COMPRESSIBLE INJECTOR WITH CHOKED OUTLETS

A long injector tube feeds silane into a low-pressure polysilicon furnace through a row of equal holes. The gas enters at one end, and the other end is closed. Friction makes the pressure fall along the tube, so the holes near the inlet deliver more gas than those near the closed end. The derivation below gives the ratio of inlet pressure to closed-end pressure, which is also the ratio of the strongest to the weakest outflow.

1. PREMISES AND CONVENTIONS

The coordinate x runs from the inlet, x = 0, to the closed end, x = L. The pressure in the tube is p(x), with p(0) = p0 and p(L) = pL > 0. The molar flow along the tube is F(x), counted positive towards the closed end.

(a) The gas is ideal, has molar mass M, and does not react inside the tube.
(b) The tube wall holds the gas at one temperature T. The viscosity μ is constant.
(c) The flow in the round tube of inner radius a is steady and laminar, without slip at the wall. At each x it has the parabolic velocity profile set by the local pressure gradient, and momentum flux is neglected against pressure differences.
(d) The N holes have diameter d and equal spacing. Their outflow is spread evenly over the length L.
(e) Gas accelerates into each hole from rest at p and T, without friction or heat exchange and with a constant heat capacity ratio γ. A constant discharge coefficient C multiplies the hole area.
(f) The furnace pressure is low enough to choke every hole. Section 3 states this condition as an inequality.

2. FLOW ALONG THE TUBE

At distance s from the axis, the parabolic profile is

v(s) = −(dp/dx) (a² − s²)/(4μ).

Integrating v(s) · 2πs ds from 0 to a gives the volume flow −(πa⁴/8μ) dp/dx. An ideal gas contains p/(RT) moles per volume, and p is uniform over the cross-section. Hence

F = −K p dp/dx, with K = πa⁴/(8μRT).   (1)

The factor p expresses compressibility: the same volume flow carries more moles where the pressure is higher.

3. FLOW THROUGH THE HOLES

Let z be the ratio of the pressure in the throat of a hole to the tube pressure p. For frictionless flow without heat exchange, the density in the throat is z^(1/γ) times the density in the tube. Conservation of energy gives the throat velocity w:

w² = [2γ/(γ − 1)] (RT/M) [1 − z^((γ−1)/γ)].

The molar flux is the molar density times w:

j = [p/√(MRT)] · √{ [2γ/(γ − 1)] [z^(2/γ) − z^((γ+1)/γ)] }.

Setting the derivative of the last bracket to zero gives (2/γ) z^(2/γ − 1) = [(γ + 1)/γ] z^(1/γ), so the flux is largest at

z* = [2/(γ + 1)]^(γ/(γ−1)).

When the furnace pressure is below z* p, the throat stays at z* and the flux stays at its maximum. This is the choking condition for a converging passage. Inserting z* gives

j* = G p/√(MRT), with G = √γ · [2/(γ + 1)]^((γ+1)/(2(γ−1))).

The furnace pressure has dropped out. Each hole passes C(πd²/4) j*, and there are N/L holes per length. The outflow per length is therefore g p, with

g = (N/L) C (πd²/4) G/√(MRT).   (2)

4. THE PRESSURE EQUATION

In steady state, the axial flow loses what leaves through the holes:

dF/dx = −g p.

With (1) this becomes

K d/dx (p dp/dx) = g p.   (3)

No gas passes the closed end, so F(L) = 0. Since pL > 0, equation (1) then gives dp/dx = 0 at x = L.

The sign of the slope follows from the balance. Integrating it from x to L gives F(x) = g ∫ p dx′, which is positive for x < L. By (1), dp/dx is negative there, and pL is the lowest pressure in the tube. If the furnace pressure is below z* pL, every hole is choked.

5. FIRST INTEGRATION

Multiply (3) by p dp/dx. The left side becomes the derivative of K(p dp/dx)²/2. The right side becomes g p² dp/dx, the derivative of g p³/3. The difference of these two quantities is therefore constant along the tube. Its value at the closed end is −g pL³/3, so

(K/2)(p dp/dx)² = (g/3)(p³ − pL³).

Taking the negative root, as the sign of the slope requires, gives

p dp/dx = −√((2/3)(g/K)) · √(p³ − pL³).   (4)

6. SECOND INTEGRATION AND RESULT

Separate the variables in (4) and integrate over the whole tube:

L = √((3/2)(K/g)) ∫ p dp/√(p³ − pL³), from pL to p0.

Now put p = pL y and r = p0/pL. The numerator p dp supplies pL², and the root in the denominator supplies pL^(3/2), leaving a factor √pL. Dividing by √(K pL/g) gives

β ≡ √(gL²/(K pL)) = √(3/2) · I(r),

I(r) = ∫ y dy/√(y³ − 1), from 1 to r.   (5)

This is the required relation between the injector data and the pressure ratio.

The integrand diverges at y = 1, but the integral is finite. Substitute y = 1 + t². Then dy = 2t dt and y³ − 1 = t²(3 + 3t² + t⁴), so the factor t cancels:

I(r) = ∫ 2(1 + t²)/√(3 + 3t² + t⁴) dt, from 0 to √(r − 1).   (6)

This form has a smooth integrand and suits numerical work.

Each positive β belongs to one ratio r. The integrand is positive, so I rises steadily from I(1) = 0. For y > 1 it exceeds 1/√y, so I(r) > 2(√r − 1), which grows without bound.

7. TOTAL FEED AND SMALL IMBALANCE

Equations (1) and (4), taken at x = 0, give the total molar feed:

F(0) = √{ (2/3) g K (p0³ − pL³) }.   (7)

For a nearly uniform injector, expand the integrand of (6) as (2/√3)(1 + t²/2 + …). With ε = r − 1, integration gives I = (2/√3)√ε (1 + ε/6 + …). Squaring and using (5) gives β² = 2ε(1 + ε/3 + …). Solving for ε order by order yields

r − 1 = β²/2 − β⁴/12 + …   (8)

To leading order, the imbalance is half of β². Inserting (1) and (2) into β² shows what controls it:

β²/2 = N C G d² L μ √(RT/M)/(a⁴ pL).   (9)

At fixed pL and with all other data unchanged, β² varies as the inverse fourth power of the tube radius.

8. ILLUSTRATION: SILANE INJECTOR IN A POLYSILICON FURNACE

The furnace is at 0.3 Torr, and the injector is at 893 K. The tube has length 1 m and inner radius 3 mm, with 20 holes of diameter 0.5 mm. A gauge at the closed end reads 8 Torr. The molecular mass of silane is 32.12 amu.

The model gas has an assumed viscosity of 2.5 × 10⁻⁵ kg/(m s) and an assumed heat capacity ratio γ = 1.15. The assumed discharge coefficient is C = 0.8. The numerical results are therefore those of this model injector.

Step 1: check choking. The critical ratio is z* = 0.574. The furnace pressure divided by the closed-end pressure is 0.0375, which is smaller. Since pL is the lowest tube pressure, all holes are choked.

Step 2: find the coefficients. The choking factor is G = 0.639. Equations (1) and (2) give

K = 1.71 × 10⁻¹⁰ mol m/(s Pa²),
g = 1.30 × 10⁻⁷ mol/(m s Pa).

Step 3: find the pressure ratio. The injector parameter is β = 0.843. Solving (5) with the integral in form (6) gives

r = p0/pL = 1.32.

The inlet pressure is 10.6 Torr. Outflow per length is g p, so it is 32.3 % higher at the inlet than at the closed end.

Step 4: find the feed. Equation (7) gives 1.54 × 10⁻⁴ mol/s. With standard volume defined at 273.15 K and 1 atm, this is 207 standard cm³ per minute.

Step 5: check the flow premises. For a parabolic profile, the momentum flux per area is 4/3 of the density times the squared mean velocity. At the inlet it equals 6.69 Pa, while the pressure drop along the tube is 345 Pa. Their ratio is 0.0194. With the mean free path defined as λ = (μ/p)√(πRT/(2M)), its largest value occurs at the closed end. There λ/a = 0.00471 and λ/d = 0.0282.

Step 6: size a more uniform injector. Suppose the outflow may differ by 5 % between the ends, with the same holes and the same closed-end pressure. Equation (5) then requires β = 0.319. Since β varies as 1/a², the tube needs an inner radius of 4.88 mm. Equation (7), with the new K and r, gives the feed that maintains the closed-end pressure: 189 standard cm³ per minute.

How wide must the tube be to keep the outflow nearly uniform? The plot shows the percentage by which the outflow at the inlet exceeds that at the closed end, against the inner radius, with the closed-end pressure held at 8 Torr and all other injector data unchanged. The full relation (5) reaches the allowed 5 % at 4.88 mm, while the leading-order estimate β²/2 is too high in narrow tubes and approaches the full result as the tube widens.

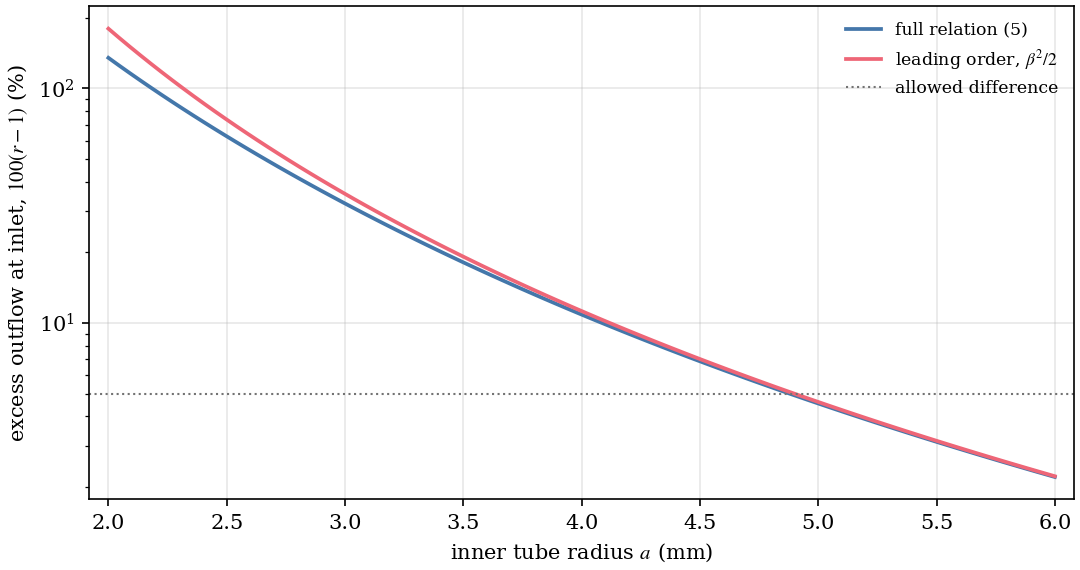

